# Adiabatic following at a band edge

## The theorem

Let $i\hbar U'=TH(s)U$, $U(0)=1$, $s=t/T\in[0,1]$, with $H$ bounded, self-adjoint and continuously differentiable. Let the full eigenprojector $P(s)$ of an eigenvalue $E(s)$ have finite rank and two continuous derivatives. With $A=P'P$, we have $(U^\dagger PU)'=U^\dagger(A+A^\dagger)U$.

**Predict:** without a gap, what replaces $(H-E)^{-1}$?

Take $R=(H-E-i\delta)^{-1}$, $\delta>0$, and $X=RA$. Then

$$A=[H,X]-i\delta X,\qquad U^\dagger[H,X]U=\frac{\hbar}{iT}\left[(U^\dagger XU)'-U^\dagger X'U\right].$$

Integrating, with $\|R\|\le1/\delta$, bounds the leakage $L=\|(1-P(1))U(1)P(0)\|^2$:

$$\sqrt L\le\frac{\hbar}{T}\left(\frac{C_1}{\delta}+\frac{C_2}{\delta^2}\right)+2\int_0^1\|\delta X\|\,ds,$$

with constants $C_1,C_2$. By the spectral theorem, $-i\delta R\to P$ strongly as $\delta\to0$. Since $PA=0$ and $A$ has finite rank, $\|\delta X\|\to0$. Taking $T\to\infty$, then $\delta\to0$ with dominated convergence, gives $L\to0$ (Avron–Elgart).

## The chain

Model an Au chain by sites $n=1,2,\dots$ with zero on-site energy and hopping $-J<0$.

**Predict:** can a band-edge eigenvector extend along the chain?

No: at energy $-2J$ its amplitudes are linear in $n$, hence zero or unnormalizable. So attach an impurity with orthonormal orbitals $a,b$, rotated through an angle $0<\Theta<1$:

$$D=a\cos\Theta s+b\sin\Theta s,\qquad B=-a\sin\Theta s+b\cos\Theta s.$$

$B$ continues the chain as site 0. $D$ is uncoupled, with constant energy $E$, and $P=|D\rangle\langle D|$. Dimensional analysis leaves three parameters:

$$\Theta,\qquad\tau=JT/\hbar,\qquad d=(-2J-E)/J.$$

Standing waves $\sin[(n+1)k]$, with energy $J(x-2)$ and $x=2-2\cos k$, give $B$ the spectral weight $\rho(x)=\sqrt{x(4-x)}/(2\pi)$.

Write the state as $e^{-iEt/\hbar}(cD+\chi)$, with $\chi\perp D$ and $c(0)=1$. In the rotating basis, with $\omega=x+d$,

$$c'=\Theta\langle B|\chi\rangle,\qquad\chi'=-i\tau\omega\chi-\Theta cB.$$

Setting $c=1$ gives $L\approx\Theta^2I$, where

$$I(\tau)=\frac{2}{\tau^2}\int_0^4\rho(x)\frac{1-\cos\omega\tau}{\omega^2}\,dx.$$

Integration by parts, using $|c'|\le\Theta\|\chi\|$, bounds the error:

$$|\sqrt L-\Theta\sqrt I|\le\frac{\Theta^3m^2}{1-\Theta^2},\qquad m^2=\max_{0\le r\le1}r^2I(r\tau)\le1.$$

## Limits

For fast rotation, expanding the cosine gives

$$I=1-\frac{(2+d)^2+1}{12}\tau^2+O(\tau^4).$$

**Predict:** does slow rotation give the same power of $\tau$ for every $d$?

Define $g(d)=\int_0^4\rho\,dx/\omega$. It equals $[2+d-\sqrt{d(d+4)}]/2$ for $d>0$ and, as a principal value, $(2+d)/2$ inside the band. Evaluate $\tau^2I$ at fixed $d$:

- **Gap:** the cosine averages away (Riemann–Lebesgue), leaving $-2g'(d)$.
- **Embedded:** the peak at $\omega=0$ adds $2\pi\rho(-d)\tau$ to $-2g'=-1$.
- **Edge:** the weight $\sqrt x/\pi$, extended to infinity, contributes $\sqrt{8\tau/\pi}$. The remainder contributes $\lim_{d\to0^+}(-2g'-d^{-1/2})=-1$.

| Level | $\tau^2I$, up to $o(1)$ | Decay of $L$ |
|---|---|---|
| $d>0$ | $(2+d)/\sqrt{d(d+4)}-1$ | $T^{-2}$ |
| $d=0$ | $\sqrt{8\tau/\pi}-1$ | $T^{-3/2}$ |
| $-4<d<0$ | $\tau\sqrt{-d(4+d)}-1$ | $T^{-1}$ |

In each case $m^2=O(I)$, so $L/(\Theta^2I)\to1$. The gap entry behaves as $d^{-1/2}-1$ for small $d$ and $2/d^2-8/d^3$ for large $d$.

For another continuum with $\rho\propto x^{p-1}$, $0<p<2$, substituting $y=x\tau$ at $d=0$ gives $I\propto\tau^{-p}$ asymptotically. Since $p$ can be arbitrarily small, the theorem's premises guarantee no power-law rate.

## Crossovers

**Predict:** when does the motion resolve a small offset $\Delta=J|d|$?

At fixed $z=d\tau$ and $\tau\to\infty$, the same substitution gives

$$\tau^{3/2}I\to\frac2\pi\int_0^\infty\sqrt y\,\frac{1-\cos(y+z)}{(y+z)^2}\,dy=\sqrt{\frac8\pi}\left[1-\frac z3+O(z^2)\right].$$

Equating the table's leading terms for $|d|\ll1$ locates the crossovers from edge behaviour: $T=\pi\hbar/(8\Delta)$ below the band and $T=2\hbar/(\pi\Delta)$ inside it.

How sharp are these crossovers? The plot shows the limit of $\tau^{3/2}I$ as $\tau\to\infty$ at fixed $z$, against $|z|=\Delta T/\hbar$, for a level below the band ($z>0$) and one inside it ($z<0$). Both curves start near the edge value $\sqrt{8/\pi}$ and bend only gradually towards the table's leading terms, $|z|^{-1/2}$ and $2|z|^{1/2}$, which meet that value at the marked crossovers.

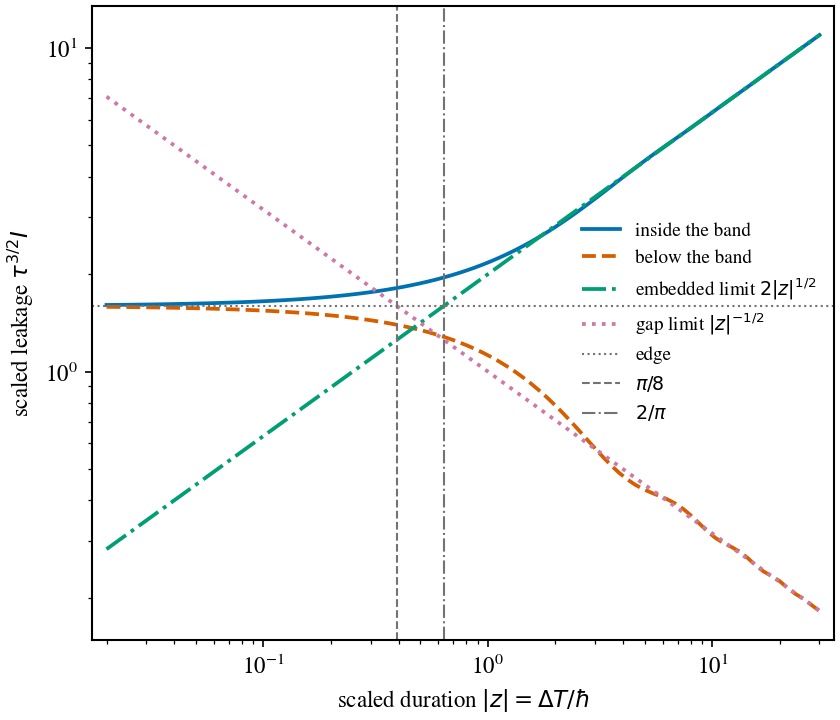

Assume $J=$ 1 eV and $\Delta=$ 10 meV. The model's crossovers lie at 25.8 fs and 41.9 fs, respectively. For $\Theta=$ 0.1 rad and $T=$ 1 ps, $\tau=$ 1520, and the table gives leakages of 3.9 × 10⁻⁸ below the band, 2.7 × 10⁻⁷ at its edge and 1.3 × 10⁻⁶ inside it.